# Pull-in to release hysteresis of a capacitive switch

A conducting plate hangs on a spring above a fixed electrode that is covered by an oxide. A rising voltage $V$ closes the switch at the pull-in voltage $V_p$, and a falling voltage opens it at the release voltage $V_r$. With air gap $g$, oxide thickness $t$, relative permittivity $\varepsilon_r$ and $d=t/\varepsilon_r$, the two voltages obey

$$\left(\frac{V_r}{V_p}\right)^2=\frac{27\,g\,d^2}{4\,(g+d)^3}\qquad (0<d\le 2g).$$

At $d=2g$ the ratio is 1 and the hysteresis vanishes. For $d>2g$ the plate travels stably all the way to contact, and it closes and opens at the same voltage.

## Model and conventions

- The plate is rigid, stays parallel to the electrode and has area $A$. Fringe fields are left out.
- The displacement $x$ is measured from the rest position towards the oxide, so $x\le g$ and contact is at $x=g$. The spring force is $-kx$.
- The oxide is rigid, linear and free of trapped charge. It can push the plate but not pull it: there is no adhesion, and no surface force acts across the gap.
- Contact is flat. It is the limit of a vanishing air gap.
- The voltage is swept slowly, motion is damped, and impacts add no energy. The plate therefore settles in a stable equilibrium before the voltage has changed appreciably.
- We take $V\ge 0$. Reversing the voltage reverses the charge and leaves the force unchanged.

Two abbreviations are used throughout:

$$G=g+d,\qquad a=\varepsilon_0A.$$

Let the electrodes carry charges $\pm Q$. Since the oxide surface has no free charge, the electric displacement has the same magnitude $Q/A$ in air and oxide. The field is $Q/a$ in the air and $Q/(\varepsilon_r a)$ in the oxide. Adding the two voltage drops gives

$$V=\frac{Q}{a}(g-x)+\frac{Q}{a}\frac{t}{\varepsilon_r}=\frac{Q\,(G-x)}{a}.$$

The oxide thus acts as an additional air gap of width $d$ that the plate cannot enter. Both derivations start from this relation.

## Derivation 1: force balance at fixed voltage

### The force on the plate

The field is $Q/a$ just outside the plate's surface charge and zero inside the conductor. The surface charge feels the mean of the two, $Q/(2a)$, so the attraction is $Q^2/(2a)$. Inserting $Q=aV/(G-x)$, we obtain the net force towards the oxide before contact:

$$f(x)=\frac{aV^2}{2(G-x)^2}-kx.$$

It can be written as

$$f(x)=\frac{k}{(G-x)^2}\left[\frac{aV^2}{2k}-\varphi(x)\right],\qquad \varphi(x)=x(G-x)^2.$$

A suspended equilibrium is a solution of $\varphi(x)=aV^2/(2k)$. The sign of the bracket gives the direction of the force everywhere else.

### Stability of the suspended plate

The slope of the force at fixed voltage is

$$f'(x)=\frac{aV^2}{(G-x)^3}-k.$$

At an equilibrium $aV^2=2kx(G-x)^2$, hence

$$f'(x)=\frac{2kx}{G-x}-k=-k\,\frac{G-3x}{G-x}.$$

A small displacement is driven back if $f'<0$. Since $x\le g<G$, this means $x<G/3$. The same position appears in the derivative

$$\varphi'(x)=(G-x)(G-3x),$$

so $\varphi$ rises up to $x=G/3$ and falls from there to $x=G$.

### Pull-in

Suppose first that $d<2g$. Then $G/3<g$, and the plate reaches the end of its stable range before it touches the oxide. On an upward sweep it follows the stable branch from $x=0$ to $x=G/3$. There

$$\varphi\!\left(\frac G3\right)=\frac G3\left(\frac{2G}{3}\right)^2=\frac{4G^3}{27},$$

and the voltage is given by

$$V_p^2=\frac{2k}{a}\,\frac{4G^3}{27}=\frac{8kG^3}{27a}.$$

Above $V_p$ the bracket in $f$ is positive for every $x\le g$. No suspended equilibrium remains, and the plate settles in contact.

### Release

In contact the oxide pushes back with a force $N$. Equilibrium at $x=g$, where $G-x=d$, requires

$$N=\frac{aV^2}{2d^2}-kg\ge 0.$$

Contact is lost when $N$ reaches zero on the downward sweep:

$$V_r^2=\frac{2kgd^2}{a}.$$

Below $V_r$ the plate leaves the oxide. Because $\varphi$ falls between $G/3$ and $g$, every position in that interval has $\varphi(x)\ge\varphi(g)=gd^2>aV^2/(2k)$. The net force points away from the oxide over the whole interval. The one remaining equilibrium lies on the rising part of $\varphi$, at $x<G/3$, and the damped plate settles there.

### The ratio

Division gives

$$\frac{V_r^2}{V_p^2}=\frac{2kgd^2}{a}\,\frac{27a}{8kG^3}=\frac{27gd^2}{4(g+d)^3}.$$

The spring constant and the area cancel. Since $\varphi(g)<\varphi(G/3)$ for $d<2g$, we have $V_r<V_p$. Between these voltages the suspended state and the contact state are both stable, and the history of the sweep selects one of them. This is the hysteresis.

If $d\ge 2g$, then $G/3\ge g$ and $\varphi$ rises over the whole travel. Each voltage below the contact voltage has one suspended equilibrium, which is stable. The plate reaches the oxide when $aV^2/(2k)=\varphi(g)$, which is the same condition as $N=0$. Closing and opening coincide.

## Derivation 2: energy and the charge-voltage curve

The second route does not calculate the force of the field on the plate. It takes charge as the variable, eliminates the position by minimising energy, and reads both thresholds from the resulting curve $v(Q)$.

### The energy

Charging the capacitor at fixed $x$ stores

$$\int_0^Q\frac{Q'(G-x)}{a}\,dQ'=\frac{Q^2(G-x)}{2a}.$$

A source at voltage $V$ that delivers the charge $Q$ loses the energy $VQ$. With the spring energy, the total is

$$\Pi(x,Q)=\frac{kx^2}{2}+\frac{Q^2(G-x)}{2a}-VQ,\qquad x\le g.$$

Damping of the plate and resistance in the circuit lower the sum of $\Pi$ and the kinetic energy. Stable states at constant voltage are therefore local minima of $\Pi$ with respect to both $x$ and $Q$.

### Eliminating the position

At fixed $Q$ the energy is a parabola in $x$ with positive curvature $k$. Its minimum within the allowed range is unique:

$$x_*(Q)=\begin{cases}\dfrac{Q^2}{2ak}, & Q\le Q_c,\\ g, & Q\ge Q_c,\end{cases}\qquad Q_c=\sqrt{2akg}.$$

The plate touches the oxide at the charge $Q_c$. At fixed charge there is no jump, because $x_*$ is continuous in $Q$.

Let $\Pi_*(Q)=\Pi(x_*(Q),Q)$. A local minimum of $\Pi_*$ is also a local minimum of $\Pi$, since $\Pi(x,Q)\ge\Pi_*(Q)$. Conversely, a local minimum of $\Pi$ must lie at $x=x_*(Q)$, and the continuity of $x_*$ makes it a local minimum of $\Pi_*$. The problem now has one variable.

### The charge-voltage curve

Inserting $x_*$ gives

$$\Pi_*(Q)=\begin{cases}\dfrac{GQ^2}{2a}-\dfrac{Q^4}{8a^2k}-VQ, & Q\le Q_c,\\ \dfrac{kg^2}{2}+\dfrac{dQ^2}{2a}-VQ, & Q\ge Q_c.\end{cases}$$

Its derivative is $\Pi_*'(Q)=v(Q)-V$, with

$$v(Q)=\begin{cases}\dfrac{GQ}{a}-\dfrac{Q^3}{2a^2k}, & Q\le Q_c,\\ \dfrac{dQ}{a}, & Q\ge Q_c.\end{cases}$$

Both pieces equal $dQ_c/a$ at $Q_c$, so the curve is continuous. An equilibrium is a crossing of $v(Q)$ with the horizontal line at height $V$. It is a minimum of energy where $v$ rises and a maximum of $\Pi_*$ where $v$ falls.

### Reading the thresholds

The slope of the suspended piece is

$$\frac{dv}{dQ}=\frac Ga-\frac{3Q^2}{2a^2k}.$$

It falls with $Q$ and reaches the value $(G-3g)/a=(d-2g)/a$ just before contact. After contact the slope is $d/a>0$.

For $d<2g$ the curve rises, falls and rises again. Its local maximum lies at $Q_p^2=2akG/3$, which is below $Q_c^2$. The height of this maximum is

$$V_p=\frac{Q_p}{a}\left(G-\frac{Q_p^2}{2ak}\right)=\frac{2GQ_p}{3a},\qquad V_p^2=\frac{8kG^3}{27a}.$$

The following local minimum is the corner at $Q_c$:

$$V_r=\frac{dQ_c}{a},\qquad V_r^2=\frac{2kgd^2}{a}.$$

A line above the maximum crosses the contact piece alone, so a suspended plate must close. A line below the corner crosses the first rising part alone, so a closed switch must open. A line between them has two stable crossings separated by an unstable one. The square of the corner height divided by the square of the maximum is

$$\frac{V_r^2}{V_p^2}=\frac{27gd^2}{4(g+d)^3}.$$

For $d\ge 2g$ the suspended slope is positive for all $Q<Q_c$. The curve then rises throughout, each voltage has one equilibrium, and there is no hysteresis.

## What each route assumes

Both routes use the premises listed under the model: linear spring, rigid parallel plate, uniform field, linear oxide without trapped charge, flat contact without adhesion, slow sweep and damping. They differ in the following points.

| | Force balance | Charge-voltage curve |
|---|---|---|
| Electrostatic input | Attraction of the surface charge in the air field | Stored energy of the capacitor |
| Variable | Position $x$ | Charge $Q$, with $x$ eliminated |
| Source | Holds the voltage across the switch constant during motion | Ideal source, with or without series resistance |
| Stability test | Restoring force in $x$ at constant $V$ | Minimum of energy in $x$ and $Q$ |
| Contact | Reaction force $N\ge0$ | Energy minimised subject to $x\le g$ |
| Mechanical input | Force $-kx$ | Energy $kx^2/2$ |

The first route holds the voltage across the switch constant while the plate moves, so the charge $Q=aV/(G-x)$ adjusts to the position without delay. The second lets charge and position vary separately. It requires a stored energy that is a function of $x$ and $Q$, so spring and oxide must respond reversibly.

## A switch with a 20 nm air gap

Consider a model switch with $g=$ 20 nm and an oxide of thickness $t=$ 100 nm. The relative permittivity is assumed to be 4. The plate is a square with an assumed side of 1000 nm, on a spring with an assumed constant of 1 N/m.

The equivalent oxide gap is $d=$ 25 nm. The suspended plate becomes unstable at $G/3=$ 15 nm, before it has crossed the air gap. The thresholds are

- pull-in: $V_p=$ 1.746 V,
- release: $V_r=$ 1.680 V,
- ratio: $V_r/V_p=$ 0.962,
- width of the hysteresis: $V_p-V_r=$ 0.0659 V.

The voltages depend on the assumed spring constant and area. The ratio depends on $g$, $t$ and the assumed permittivity.

Changing the oxide thickness while keeping the other parameters gives:

| $t$ (nm) | $d$ (nm) | $V_p$ (V) | $V_r$ (V) | $V_r/V_p$ |
|---|---|---|---|---|
| 40 | 10 | 0.951 | 0.672 | 0.707 |
| 80 | 20 | 1.46 | 1.34 | 0.919 |
| 120 | 30 | 2.05 | 2.02 | 0.986 |
| 160 | 40 | 2.69 | 2.69 | 1 |

The last row is the limiting thickness $t=2\varepsilon_rg$.

### Where the plate lands after release

Just below $V_r$ the plate moves to the stable solution of $x(G-x)^2=gd^2$. Contact, $x=g$, also solves this equation, so a factor can be split off:

$$x(G-x)^2-gd^2=(x-g)\left[x^2-(g+2d)x+d^2\right].$$

At $x=G$ the square bracket equals $-gd<0$, so its larger root lies beyond $G$. The landing position is the smaller root,

$$x_r=\frac{g+2d-\sqrt{g^2+4gd}}{2}.$$

For the model switch this is 10.5 nm. The plate closes with a jump from 15 nm to 20 nm and opens with a jump from 20 nm to 10.5 nm.

## Using the result

### One parameter

With $s=d/g=t/(\varepsilon_rg)$ the ratio becomes

$$\frac{V_r}{V_p}=\frac{3\sqrt3}{2}\,\frac{s}{(1+s)^{3/2}}\qquad(0<s\le2).$$

Its relative sensitivity to $s$ is

$$\frac{d\ln(V_r/V_p)}{d\ln s}=1-\frac{3s}{2(1+s)}=\frac{2-s}{2(1+s)}.$$

This is positive below $s=2$, so a thicker oxide narrows the relative hysteresis up to the limiting thickness. For the model switch the sensitivity is 0.167: a small relative change of thickness changes the voltage ratio by this fraction of it.

The approach to zero hysteresis follows from

$$1-\frac{V_r^2}{V_p^2}=\frac{(2-s)^2(1+4s)}{4(1+s)^3}.$$

The double zero at $s=2$ shows that the hysteresis closes quadratically. To leading order, $1-V_r/V_p=(2-s)^2/24$.

The plot below shows the ratio of opening to closing voltage against $s$, the only parameter on which it depends. The ratio rises steeply for a thin oxide, flattens as it nears $s=2$ and stays at 1 beyond, where there is no hysteresis. The model switch, at $s=$ 1.25, already lies on the flat part, with a ratio of 0.962.

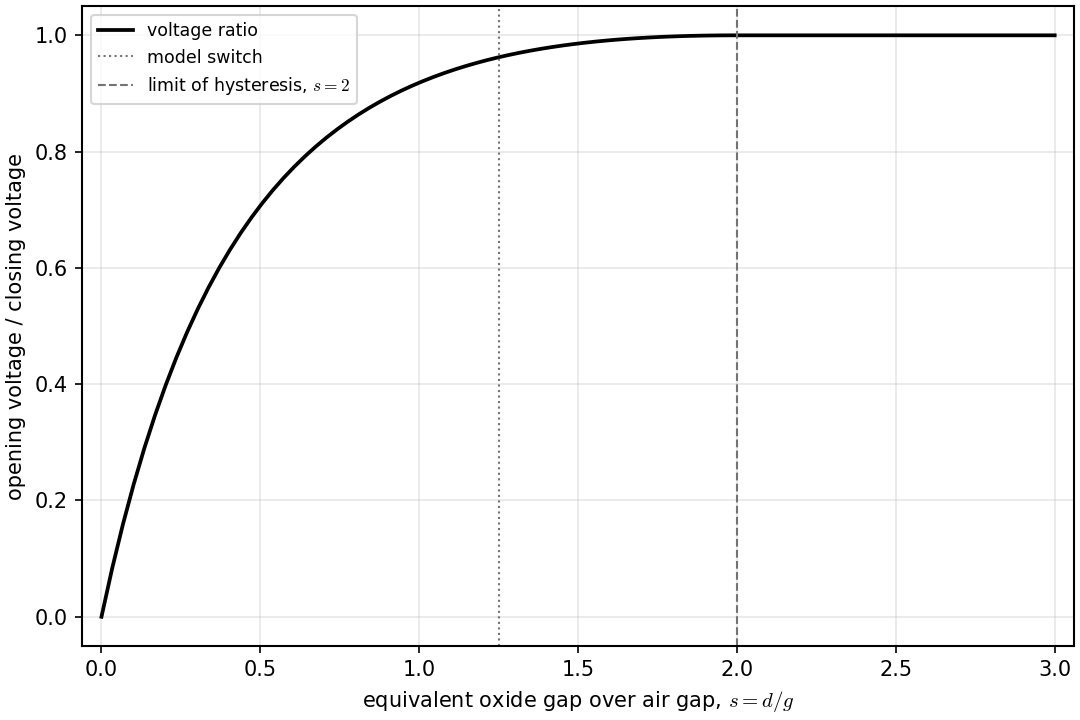

### Choosing a thickness

Let the required ratio be $V_r/V_p=$ 0.9. Since the ratio rises steadily from 0 to 1 for $0<s\le2$, there is one solution in this range: $s=$ 0.926. With the assumed permittivity and the same air gap, the oxide thickness is $t=\varepsilon_rgs=$ 74.1 nm.

### Beyond the limiting thickness

Take $t=$ 200 nm in the same model. Now $d=$ 50 nm exceeds $2g$, and the maximum of $\varphi$ would lie at 23.3 nm, beyond contact. The plate reaches the oxide stably at 3.36 V and leaves it at the same voltage.

Inserting this $d$ into the hysteresis formula would give a ratio of 0.992. That number compares the contact voltage with a maximum the plate cannot reach. Check $d\le2g$ before using the formula; otherwise set the ratio of opening to closing voltage to 1.

### Removing hysteresis with a series capacitor

Place a linear capacitor $C_s$ in series with the switch, with no net charge on the node between them and no leakage. The same charge $Q$ passes through both, so the source voltage is

$$V=\frac{Q(G-x)}{a}+\frac{Q}{C_s}=\frac{Q}{a}\left(G+\frac{a}{C_s}-x\right).$$

The capacitor replaces $d$ by $d+a/C_s$ and leaves the mechanical travel $g$ unchanged. The hysteresis measured at the source vanishes if

$$d+\frac{a}{C_s}\ge2g,\qquad\text{or}\qquad C_s\le\frac{a}{2g-d}\quad(d<2g).$$

In units of the closed-switch capacitance $a/d$, the largest suitable value is $d/(2g-d)$. For the model switch with the 100 nm oxide this is 1.67.